\section*{How long must a neck be for dislocations to grow out?}

\textbf{Question.} I am pulling a [001] Czochralski silicon crystal from a seed that contains dislocations, through a neck of diameter 3 mm. Suppose that every dislocation is a straight line in some \{111\} plane and simply gets longer as the crystal grows. How long must the neck be before the last of them has run out through the side? And why does the answer change if I pull along [111] or [110]?

\bigskip
\textbf{Answer.} For a neck of diameter $d$ pulled along [001], the length is $\sqrt2\,d$. For [111] it is $2\sqrt2\,d$, and for [110] there is no finite length, because two of the four \{111\} planes contain the growth axis. The derivation has two parts: how far one given line can run inside a cylinder, and how steep a line in a \{111\} plane can be.

\subsection*{1. Premises and conventions}

\begin{itemize}
\item The neck is a right circular cylinder of diameter $d$. The unit vector $\mathbf a$ points along its axis from the seed towards the melt, and $z$ is the distance along $\mathbf a$ from the start of the neck.
\item The growth interface is a plane perpendicular to $\mathbf a$ that advances at a constant rate $v$.
\item Each dislocation enters at $z=0$ and continues as a straight line with unit direction $\mathbf u$, which lies in one \{111\} plane. Once the line meets the side surface, it ends there.
\item Dislocations do not glide, climb, bend, react or multiply, and no new ones form in the neck.
\item The angle between $\mathbf u$ and $\mathbf a$ is $\theta$. The sign of $\mathbf u$ is chosen so that $0\le\theta\le\pi/2$.
\item Indices refer to the cubic axes of silicon, so the direction $[hkl]$ is normal to the plane $(hkl)$.
\end{itemize}

\subsection*{2. How far one line runs in the neck}

Take $0<\theta<\pi/2$ first. Split the direction of the line into an axial and a lateral part,
\begin{equation}
\mathbf u=\cos\theta\,\mathbf a+\sin\theta\,\mathbf e ,
\end{equation}
where $\mathbf e$ is a unit vector perpendicular to $\mathbf a$. After a distance $s$ along the line, the axial advance is $z=s\cos\theta$ and the lateral displacement is $s\sin\theta$. Eliminating $s$ gives a lateral displacement $z\tan\theta$.

In the cross-section, let $x$ be the coordinate along $\mathbf e$ and $y$ the coordinate perpendicular to it, both measured from the centre. A line that enters at $(x,y)$ is found at height $z$ at the point $(x+z\tan\theta,\;y)$. It is inside the neck as long as
\begin{equation}
(x+z\tan\theta)^2+y^2\le \frac{d^2}{4}.
\label{inside}
\end{equation}
Define the half-chord $w(y)=\sqrt{d^2/4-y^2}$. The entry point lies in the disc, so $-w\le x\le w$. Since the lateral displacement grows with $z$, the line leaves where $x+z\tan\theta=+w$, at the height
\begin{equation}
\ell=\left[w(y)-x\right]\cot\theta .
\label{exit}
\end{equation}
Now use $x\ge-w$ and then $w\le d/2$:
\begin{equation}
\ell\le 2w(y)\cot\theta\le d\cot\theta .
\label{line}
\end{equation}
Both equalities hold for $y=0$ and $x=-d/2$. This is a line that enters at the rim and crosses the neck along a diameter, so the bound cannot be lowered for a given $\theta$.

For $\theta=\pi/2$ the line has no axial advance and $\ell=0$, in agreement with (\ref{line}). For $\theta=0$ there is no lateral displacement, and the line stays in the neck at every length.

\subsection*{3. The steepest line in a plane}

The bound $d\cot\theta$ grows as $\theta$ falls, so we need the smallest $\theta$ that a line in the plane can have. Let $\mathbf n$ be the unit normal of the plane, and split the axis into parts along $\mathbf n$ and in the plane:
\begin{equation}
\mathbf a=(\mathbf a\cdot\mathbf n)\,\mathbf n+\mathbf a_\parallel,
\qquad
|\mathbf a_\parallel|=\sqrt{1-c^2},
\qquad
c=|\mathbf a\cdot\mathbf n| .
\end{equation}
Because $\mathbf u\cdot\mathbf n=0$, the Cauchy--Schwarz inequality gives
\begin{equation}
\cos\theta=\mathbf u\cdot\mathbf a=\mathbf u\cdot\mathbf a_\parallel\le\sqrt{1-c^2},
\end{equation}
and hence $\sin\theta\ge c$. If $c>0$, dividing the two bounds yields
\begin{equation}
\cot\theta\le\frac{\sqrt{1-c^2}}{c}.
\label{cot}
\end{equation}
For $c<1$, equality holds when $\mathbf u$ points along $\mathbf a_\parallel$, the projection of the growth axis onto the plane. For $c=1$ the plane is perpendicular to the axis, and every line in it has $\cot\theta=0$.

Combining (\ref{line}) and (\ref{cot}), the neck length that clears every line in this plane is
\begin{equation}
L=d\,\sqrt{\frac{1}{c^2}-1}\qquad(c>0).
\label{L}
\end{equation}

\subsection*{4. The three growth axes}

The four \{111\} planes have unit normals $(\sigma_1,\sigma_2,\sigma_3)/\sqrt3$ with each $\sigma_i=\pm1$, where a reversal of all three signs describes the same plane. For growth along $[hkl]$,
\begin{equation}
c=\frac{m}{\sqrt{3(h^2+k^2+l^2)}},\qquad m=|\sigma_1h+\sigma_2k+\sigma_3l| ,
\end{equation}
and (\ref{L}) becomes
\begin{equation}
\frac{L}{d}=\sqrt{\frac{3(h^2+k^2+l^2)}{m^2}-1}\qquad(m>0).
\label{hkl}
\end{equation}

\begin{center}
\begin{tabular}{llll}
Axis & Planes & $m$ & $L/d$\\
\hline
$[001]$ & all four & 1 & $\sqrt2$\\
$[111]$ & $(111)$ & 3 & 0\\
$[111]$ & the other three & 1 & $2\sqrt2$\\
$[110]$ & $(111)$, $(11\bar1)$ & 2 & $1/\sqrt2$\\
$[110]$ & $(1\bar11)$, $(\bar111)$ & 0 & no finite bound
\end{tabular}
\end{center}

In the last row, $m=0$ means that the growth axis lies in the plane. Lines in that plane can have any $\theta$ down to zero, and $d\cot\theta$ exceeds every given length as $\theta\to0$. A line along [110] itself follows the neck without approaching its side.

For [001], the steepest line in (111) is the projection of the axis,
\begin{equation}
[001]-\frac13[111]=\frac13[\bar1\bar12],
\end{equation}
so the worst case is a line along a $\langle112\rangle$ direction.

Suppose instead that the lines run along $\langle110\rangle$ directions. In (111) these are $[0\bar11]$, $[\bar101]$ and $[1\bar10]$. The first two have $\cos\theta=1/\sqrt2$, hence $\cot\theta=1$, and the third is perpendicular to [001]. The fourfold rotations about [001] carry (111) into the other three planes, so the bound for all such lines is $d$. For growth along [110] this restriction does not help, since $[110]$ is itself a $\langle110\rangle$ direction and lies in $(1\bar11)$.

\subsection*{5. If the [001] axis is slightly tilted}

Let the neck axis deviate from [001] by an angle $\delta$. The angle between [001] and each \{111\} plane is $\beta$, with $\sin\beta=1/\sqrt3$ and $\tan\beta=1/\sqrt2$. Choose the sign of $\mathbf n$ so that its angle to [001] is $\pi/2-\beta$. By the triangle inequality for angles between directions, the tilted axis makes an angle of at most $\pi/2-\beta+\delta$ with $\mathbf n$. For $\delta<\beta$ this is less than $\pi/2$, so $c\ge\sin(\beta-\delta)$. Equation (\ref{L}) then gives
\begin{equation}
L\le d\cot(\beta-\delta)=d\,\frac{\sqrt2+\tan\delta}{1-\sqrt2\tan\delta}.
\label{tilt}
\end{equation}
Equality holds when the axis is tilted directly away from one of the four normals. At $\delta=0$ the result returns to $\sqrt2\,d$.

\subsection*{6. How many lines remain before the bound}

The bound describes the last line. To see how the others leave, take parallel lines with one common $\theta$, where $0<\theta<\pi/2$, and let their entry points be spread uniformly over the disc. Write $q=z\tan\theta/d$ for the height as a fraction of $d\cot\theta$.

On the chord at $y$, (\ref{exit}) shows that a line is still inside at height $z$ if $-w\le x\le w-qd$. This interval has length $2w-qd$, provided that $2w\ge qd$. Substituting $y=(d/2)\sin t$ gives $w=(d/2)\cos t$, and the condition becomes $|t|\le T$ with $\cos T=q$. The area of entry points whose lines remain is
\begin{equation}
A=\frac{d^2}{2}\int_{-T}^{T}\left(\cos^2t-q\cos t\right)dt
=\frac{d^2}{2}\left(T-q\sin T\right).
\end{equation}
Here $\int_{-T}^{T}\cos^2t\,dt=T+\sin T\cos T$ and $\int_{-T}^{T}\cos t\,dt=2\sin T$ were used, with $\cos T=q$. Division by the disc area $\pi d^2/4$ gives the remaining fraction
\begin{equation}
f(q)=\frac2\pi\left(\arccos q-q\sqrt{1-q^2}\right),\qquad 0\le q\le1 .
\label{f}
\end{equation}
It falls from $f(0)=1$ to $f(1)=0$. The mean of a non-negative length is the integral over $z$ of the fraction that exceeds $z$, so
\begin{equation}
\langle\ell\rangle=d\cot\theta\int_0^1 f(q)\,dq
=d\cot\theta\;\frac2\pi\left(1-\frac13\right)
=\frac{4}{3\pi}\,d\cot\theta .
\label{mean}
\end{equation}

\subsection*{7. Your neck}

For your [001] neck with $d=$ 3 mm, the table gives
\begin{equation}
L=\sqrt2\,d .
\end{equation}
This is 4.24 mm. Under the premises of section 1, crystal grown beyond this length contains none of the dislocations that entered the neck.

At an assumed growth rate $v$ of 0.05 mm/s, the interface covers this length in $L/v$, which is 84.9 s.

If the lines lie along the steepest $\langle112\rangle$ directions and enter uniformly over the cross-section, a fraction 0.391 of them remains at half the length $L$, by (\ref{f}). Their mean length along the axis is 1.80 mm, by (\ref{mean}). With an axis tilt of 1$^\circ$ in the least favourable direction, (\ref{tilt}) raises the required length to 4.40 mm.

The fraction of lines remaining in the neck is plotted against the distance $z$ for untilted [001] and [111] axes, with $d=$ 3 mm and parallel lines in the steepest direction that has a finite bound for each axis. Both curves flatten as they approach zero, so only a small fraction of the lines survives into the last part of the required length. The vertical lines mark the bounds, where the fraction reaches zero.

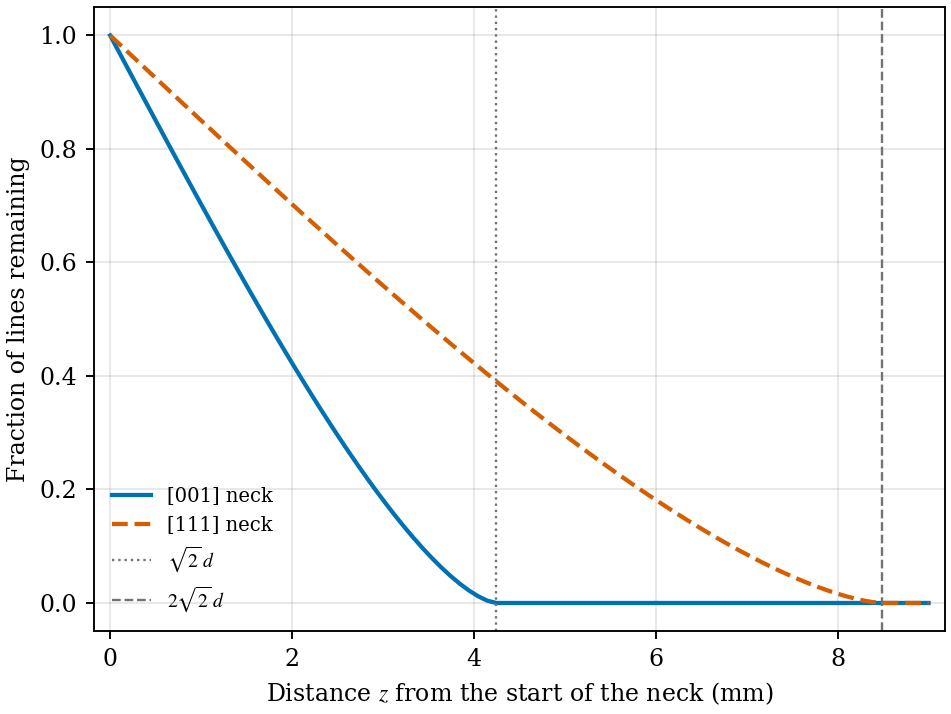

A [111] neck of the same diameter would need twice the untilted [001] length, 8.49 mm. The geometric requirement for your neck, with its axis along [001], is therefore 4.24 mm.